# Ten copper levels, one repeated memory footprint: do the steps add, or their squares?

**Lecturer:** The worked attempt below is **wrong**, and its verdict on the stack is wrong too. First the model it uses. A die carries ten copper levels, each polished in turn. Dense memory blocks cover a fraction $f=$ 0.3 of the die area, and their footprint is the same on every level. Depth $u$ is counted positive downward from the polished surface outside the blocks. The indicator $\chi_k(x)$ is 1 if point $x$ lies in a block on level $k$, and 0 otherwise. Each level passes on a fraction $a$ of the depth beneath it, with $0<a<1$, and adds a fresh depth $d$ inside its blocks:

$$u_k(x)=a\,u_{k-1}(x)+d\,\chi_k(x),\qquad u_0=0 .$$

The values $a=$ 0.8 and $d=$ 12 nm are assumed, equal for all levels, so every result belongs to this model stack. The step between blocks and surround may be at most 40 nm after any level.

## The wrong attempt

**Student:** Here is my calculation, with its lines numbered.

> **WRONG: do not use this result.**
>
> **W1.** Pick a point uniformly at random on the die. On each level it lies in a block with probability $f$. The fresh depth $d\chi_k$ therefore has variance $v=f(1-f)d^2=$ 30.2 nm².
>
> **W2.** The depth obeys $u_n=a\,u_{n-1}+d\,\chi_n$.
>
> **W3.** The levels are polished separately, so $\chi_n$ is independent of $u_{n-1}$. The variances $V_n$ of the depth then obey $V_n=a^2V_{n-1}+v$.
>
> **W4.** With $V_0=0$ this gives
> $$V_n=v\,\frac{1-a^{2n}}{1-a^2}.$$
> For ten levels the standard deviation over the die is 9.11 nm.
>
> **W5.** The surface has two heights, blocks and surround, a step $\Delta_n$ apart. Hence $V_n=f(1-f)\Delta_n^2$, and
> $$\Delta_n=d\sqrt{\frac{1-a^{2n}}{1-a^2}} .$$
> For ten levels the step is 19.9 nm. The stack meets its limit.

## The symptom

**Lecturer:** Follow one point inside a block through two levels, using W2 and no probability at all.

**Student:** After level 1 its depth is $d$. After level 2 it is $ad+d=d(1+a)$, which is 21.6 nm. A point in the surround stays at zero, so that is also the step.

**Lecturer:** Compare it with your result for ten levels.

**Student:** Mine is smaller: 19.9 nm after ten levels, against 21.6 nm after two. Could the step shrink again as the stack grows?

**Lecturer:** Continue the recursion. Inside a block the depth after $n$ levels is $d(1+a+\dots+a^{n-1})$. Level $n$ raises it by $a^{n-1}d$, which is positive, so the step grows with every level. Your formula cannot catch up either. As $n\to\infty$ it tends to $d/\sqrt{1-a^2}=$ 20 nm, still below the two-level step.

**Student:** Perhaps the conversion in W5 is at fault, and the variance in W4 is sound.

**Lecturer:** W5 can be tested through the mean. Let $m_n$ be the mean depth over the die. Averaging W2 gives $m_n=a\,m_{n-1}+fd$, because the mean of a sum is the sum of the means, independent or not. With $m_0=0$,

$$m_n=fd\,\frac{1-a^n}{1-a}.$$

A surface with depth $\Delta_n$ on a fraction $f$ and zero elsewhere has mean $f\Delta_n$. What step follows?

**Student:** The factor $f$ cancels, and $\Delta_n=d(1-a^n)/(1-a)$. For ten levels the mean is 16.1 nm and the step is 53.6 nm. So the mean and the variance of my own attempt give two different steps for one surface.

**Lecturer:** And the step from the mean agrees with the point you followed by hand. The two-height description in W5 is correct for a repeated footprint. The variance fed into it is not.

## The faulty line

**Student:** Then it must be W3. But I would defend it: ten levels mean ten separate polishing runs. Why does that not make the contributions independent?

**Lecturer:** Ask what is random in W1. It is the point $x$. The layout is fixed, and you use the same $x$ on every level. Separate runs do not alter $\chi_k(x)$. Independence of two levels is here a statement about areas: the part of the die covered by blocks on both levels would have to be $f^2$.

**Student:** That would be 0.0900 of the die. With a repeated footprint the common area is the whole footprint, 0.3 of the die.

**Lecturer:** So the covariance between the fresh depths of two levels is

$$d^2\left(f-f^2\right)=f(1-f)\,d^2=v .$$

It equals the variance itself, so the correlation coefficient is 1. W3 sets this covariance to zero.

**Student:** The old contributions are damped, though. Level 1 reaches the top multiplied by $a^9$. Doesn't damping remove the correlation?

**Lecturer:** Multiply a contribution by a positive constant $\alpha$. Its covariance with any other contribution is multiplied by $\alpha$, and so is its standard deviation. The correlation coefficient is the covariance divided by both standard deviations, so $\alpha$ cancels. Damping makes the contribution of level 1 smaller and leaves it in the same place.

## The mended derivation

**Lecturer:** Keep your variance method and restore the missing term. For any two quantities,

$$V_n=a^2V_{n-1}+v+2a\,\mathrm{Cov}\!\left(u_{n-1},\,d\chi_n\right).$$

**Student:** The footprint repeats, so I write $\chi_k=\chi$ for all $k$. Then

$$u_{n-1}=S_{n-1}\,d\chi,\qquad S_n=\sum_{j=0}^{n-1}a^j=\frac{1-a^n}{1-a}.$$

The covariance is $S_{n-1}v$, and the variance of $u_{n-1}$ is $S_{n-1}^2v$.

**Lecturer:** Insert both.

**Student:**

$$V_n=v\left(a^2S_{n-1}^2+2aS_{n-1}+1\right)=v\left(aS_{n-1}+1\right)^2=v\,S_n^2 ,$$

since $aS_{n-1}+1=S_n$. Now W5 gives

$$\boxed{\Delta_n=d\,\frac{1-a^n}{1-a}},\qquad V_n=v\left(\frac{1-a^n}{1-a}\right)^2 .$$

This is the step I found from the mean and by following a point.

**Lecturer:** The rule behind it is short. Aligned contributions add as depths, and the sum is squared afterwards. Uncorrelated contributions are squared first and then added.

## The size of the error

**Student:** How far off was I, level by level?

**Lecturer:** Divide the correct step by the wrong one. With $1-a^{2n}=(1-a^n)(1+a^n)$ and $1-a^2=(1-a)(1+a)$,

$$\frac{\Delta_n^{\text{right}}}{\Delta_n^{\text{wrong}}}=\sqrt{\frac{(1+a)(1-a^n)}{(1-a)(1+a^n)}} .$$

For the assumed $a$ and $d$ this gives:

| Levels $n$ | Correct step (nm) | Wrong step (nm) | Ratio |
|---|---|---|---|
| 1 | 12 | 12 | 1 |
| 2 | 21.6 | 15.4 | 1.41 |
| 5 | 40.3 | 18.9 | 2.13 |
| 10 | 53.6 | 19.9 | 2.69 |

**Student:** A single level shows no error.

**Lecturer:** One level has no partner to be correlated with. As $n$ grows, $a^n$ falls and the ratio rises. Its limit for $n\to\infty$ is $\sqrt{(1+a)/(1-a)}$, here 3. If instead $a\to1$ at fixed $n$, the ratio tends to $\sqrt n$: $n$ undamped steps add to $nd$, while the wrong rule gives $\sqrt n\,d$.

**Student:** So for ten levels I underestimated the step by 33.7 nm, or 62.9 percent of its correct value. The standard deviation over the die is 24.5 nm instead of 9.11 nm.

**Lecturer:** And the verdict changes. Find the level at which the limit is first exceeded. Call the limit $B$ and solve $d(1-a^n)/(1-a)>B$.

**Student:** That means $a^n<1-B(1-a)/d$. The right side is positive here, so I can take logarithms. Dividing by $\ln a$, which is negative, turns the inequality round:

$$n>\frac{\ln\!\left[1-B(1-a)/d\right]}{\ln a}.$$

The right side is 4.92, so the limit is first exceeded at level 5. I had passed all ten.

The number of levels $n$ runs along the horizontal axis of the plot, which shows the correct and the wrong step for a repeated footprint with $a=$ 0.8 and $d=$ 12 nm held fixed; only whole values of $n$ are actual levels. The correct step crosses the limit of 40 nm just before level 5, while the wrong one levels off far below it.

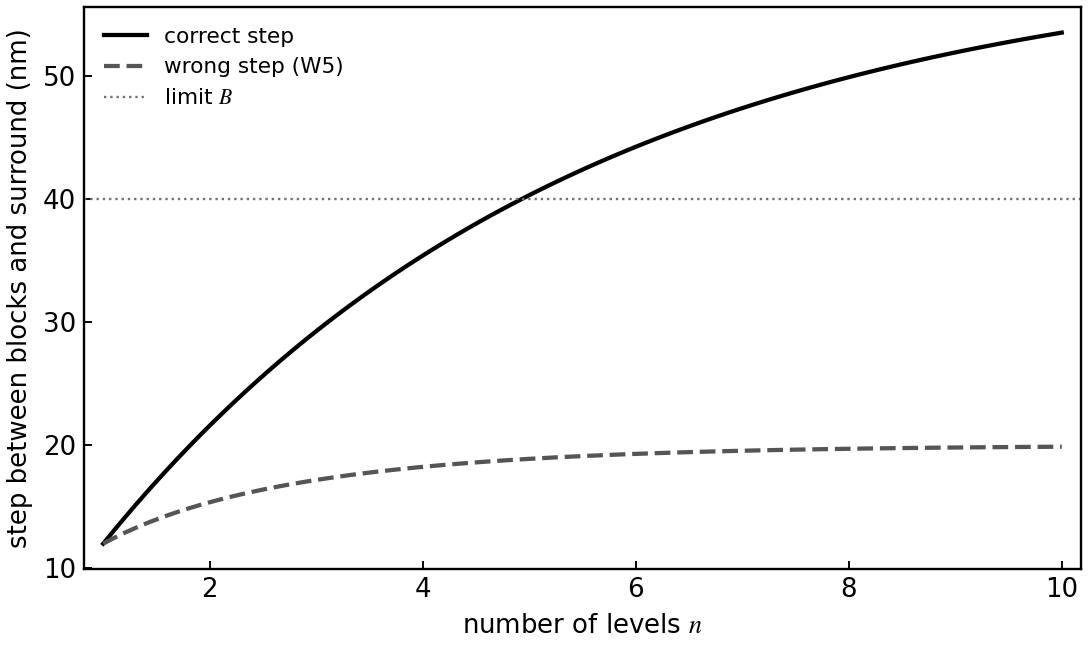

## Where squares do add

**Student:** I still want to use my separate runs. The fresh step will not be exactly $d$ on every wafer. Where does that variation go?

**Lecturer:** Into a second average, taken over wafers at fixed layout. Let the fresh step on level $k$ be $d+e_k$. The deviations $e_k$ have mean zero and standard deviation $s$, and those of different levels are uncorrelated. Take $s=$ 3 nm, again assumed. The recursion gives

$$\Delta_n=\sum_{k=1}^{n}a^{n-k}(d+e_k).$$

**Student:** The mean over wafers is $dS_n$, as before. The variance over wafers is

$$s^2\sum_{k=1}^{n}a^{2(n-k)}=s^2\,\frac{1-a^{2n}}{1-a^2}.$$

That is my old formula, with $s^2$ in place of $v$.

**Lecturer:** There it has the premise it needs. For ten levels the step is 53.6 nm on average, with a standard deviation of 4.97 nm from wafer to wafer. The mean lies above the limit by 2.73 of these standard deviations.

**Student:** And if one wafer has the same deviation $e$ on all ten levels?

**Lecturer:** Then $e$ comes out of the sum, and its contribution is $eS_n$. The variance is $s^2S_n^2$. A deviation that repeats follows the same rule as a footprint that repeats.

## A layout that breaks the alignment

**Student:** Suppose the floorplan lets me move the blocks. I put them at position A on odd levels and at position B on even levels. The two positions do not overlap. May I use the independent formula now?

**Lecturer:** Check the areas again. Independence needs a common area $f^2$ for two neighbouring levels. Yours is zero, so their covariance is $-f^2d^2$. That is a correlation as well, with a negative sign. Use the recursion at each position.

**Student:** Level 10 is even, so position B received fresh depth on levels 2, 4, 6, 8 and 10. Its depth is

$$u_B=d\left(1+a^2+a^4+a^6+a^8\right)=d\,\frac{1-a^{10}}{1-a^2}.$$

Position A received its last fresh depth one level earlier, so $u_A=a\,u_B$. B is the deeper one, at 29.8 nm.

**Lecturer:** Compare this with the aligned stack.

**Student:** Since $1-a^2=(1-a)(1+a)$, the largest step after ten levels is the aligned one divided by $1+a$. It meets the limit.

**Lecturer:** Check the earlier levels too. After any level the position just used is the deeper one, and its sum has at most five terms of the same series. No earlier step exceeds the one after level 10, so the alternating layout meets the limit throughout. The independent formula would have given 19.9 nm here, which is again too small.

**Student:** So before I add variances, I name what is being averaged over and compute the covariance. For points on a die, that means comparing the common area of the footprints with $f^2$.

**Lecturer:** For the repeated footprint that comparison gives a correlation of 1, and the ten-level step is $d(1-a^{10})/(1-a)=$ 53.6 nm.